Kick-out gettering under interstitial injection: why the speed-up saturates

Model and conventions

A float-zone silicon wafer contains dissolved gold. Phosphorus diffusion at 900 °C forms a gettering layer on the front face and injects silicon self-interstitials I into the wafer. Gold occupies two kinds of site: interstitial gold M_i moves with diffusivity D_i, and substitutional gold M_s is immobile. The two exchange by the kick-out reaction

M_i ⇌ M_s + I

Concentrations are written C_i, C_s and C_I, and the total gold concentration is C = C_i + C_s. Two ratios describe the exchange:

R = C_s/C_i when the self-interstitials are at their equilibrium concentration C_I*
S = C_I/C_I*, so that S = 1 means no supersaturation

The premises are dilute mass action, an exchange fast enough for local equilibrium, no other exchange route, and an S that injection holds constant in time and uniform across the wafer.

The numbers belong to a model with assumed parameters: D_i = 10⁻⁵ cm²/s, R = 100 and S = 250. The wafer thickness is L = 0.3 mm. The task is to find how long the layer needs to reduce the gold in the wafer to 0.1 % of its initial amount.

Wrong attempt (its result is wrong)

W1. Mass action gives C_s C_I/C_i = constant. At S = 1 the ratio C_s/C_i is R, so at supersaturation S it is C_s/C_i = R/S.

W2. Nearly all the gold is substitutional, so C = C_s.

W3. Then C_i = (S/R) C.

W4. The flux is carried by interstitial gold: J = −D_i ∂C_i/∂x = −(D_i S/R) ∂C/∂x.

W5. The effective diffusivity is therefore D_wrong = D_i S/R. It grows in proportion to S without limit.

With the model's numbers, D_wrong = 2.50 × 10⁻⁵ cm²/s, and the gettering time comes out as 97.7 s. Both values are wrong.

The symptom

D_wrong is 2.50 times D_i. Yet gold moves only while it is interstitial, and then with diffusivity D_i. Time spent on an immobile site can slow the transport but cannot speed it up, so no effective diffusivity in this model can exceed D_i.

Line W3 shows the same fault as a count of atoms. It puts C_i at 2.50 times C, which makes the interstitial part of the gold larger than the whole.

The faulty line

The fault is W2. Without approximation,

C = C_s + C_i = C_s (1 + S/R)

Dropping C_i requires S ≪ R. Before injection S = 1, and C_i is 1 % of C_s, so W2 causes an error of that size. Injection then drives the reaction to the left and turns substitutional gold into interstitial gold. At S = 250, C_i is 2.50 times C_s. The approximation was justified for the starting state and then carried into a state where its condition fails.

Mended derivation

Step 1. Let G be the net rate per volume at which M_i turns into M_s. The two balances are

∂C_i/∂t = D_i ∂²C_i/∂x² − G
∂C_s/∂t = G

Step 2. Adding them removes G:

∂(C_i + C_s)/∂t = D_i ∂²C_i/∂x²

Step 3. Local equilibrium gives C_s = (R/S) C_i, and hence C = (1 + R/S) C_i. Both species are kept.

Step 4. Since S and R are constant and uniform, C_i = C/(1 + R/S) can be inserted on the right:

∂C/∂t = D_eff ∂²C/∂x²

D_eff = D_i/(1 + R/S) = D_i S/(S + R)

The factor S/(S + R) is the interstitial fraction C_i/C. It lies between 0 and 1, so D_eff stays below D_i.

The two limits follow directly:

S ≪ R: D_eff ≈ D_i S/R, proportional to S
S ≫ R: D_eff → D_i, independent of S

The wrong formula is thus the small-S limit of the right one, and it overstates the diffusivity by the factor

D_wrong/D_eff = 1 + S/R

Three cases show the change of regime:

S = R/10: D_wrong = D_i/10, D_eff = D_i/11
S = R: D_wrong = D_i, D_eff = D_i/2
S = 10R: D_wrong = 10 D_i, D_eff = 10 D_i/11

S is varied along the horizontal axis, and both diffusivities are plotted on logarithmic scales for fixed R = 100 and D_i = 10⁻⁵ cm²/s. The curves nearly coincide while S ≪ R and separate as S approaches R. Beyond S = R, D_wrong climbs past D_i, while D_eff levels off just below it.

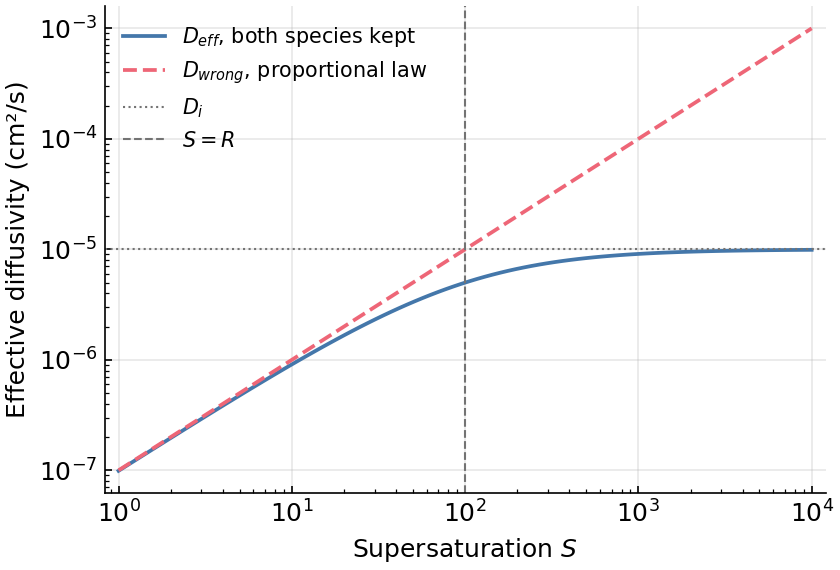

Relative to the wafer without injection, the speed-up is

D_eff(S)/D_eff(1) = S (1 + R)/(S + R)

For 1 ≤ S ≪ R this is close to S. For large S it approaches the ceiling 1 + R.

From diffusivity to gettering time

Take the gettering layer as a perfect sink at x = 0, so C = 0 there. Let no gold cross the back face at x = L, and let the total concentration be uniform at the start. Expanding this initial state in the sines sin((2n+1)πx/(2L)) and averaging over the thickness gives the fraction of gold still in the wafer:

f(t) = Σ 8/((2n+1)²π²) · exp(−(2n+1)² t/τ), n = 0, 1, 2, …

τ = 4L²/(π² D_eff)

Once the first term dominates, the time to reach a remaining fraction f is

t = τ ln(8/(π² f))

At fixed L and f this time is proportional to 1/D_eff. In the range S ≪ R, gettering therefore speeds up in proportion to S.

Size of the error

For the model wafer the correct diffusivity is D_eff = 7.14 × 10⁻⁶ cm²/s, which is 0.714 of D_i. The wrong formula overstates it by a factor of 3.50.

Time to reach 0.1 % remaining gold:

Wrong formula: 97.7 s
Correct formula: 342 s
Lower bound, with D_eff replaced by D_i: 244 s
Without injection, S = 1: 2.47 × 10⁴ s

The wrong time is shorter than the lower bound, which no supersaturation can beat.

If the process is stopped at the wrong time, the gold left in the wafer follows from the first term of f(t) with the correct τ. It is 12.0 % of the initial amount instead of 0.1 %, or 120 times the target. The diffusivity error enters through an exponent, so the error in residual gold is much larger than the error in time.

The speed-up over the wafer without injection is 72.1, where the wrong formula promises 250. The ceiling is 1 + R = 101.

Using the result

Compare S with R before using the proportional law. Its relative overstatement is S/R, so keeping it within 10 % requires S ≤ 10 in this model.

The same comparison shows what stronger injection can bring. Doubling S multiplies D_eff by 2(S + R)/(2S + R). Starting from S = 250, that raises D_eff by 16.7 %, whereas the proportional law promises a doubling. Once S exceeds R, most of the gold is already interstitial, and the remaining time is set chiefly by D_i and the wafer thickness.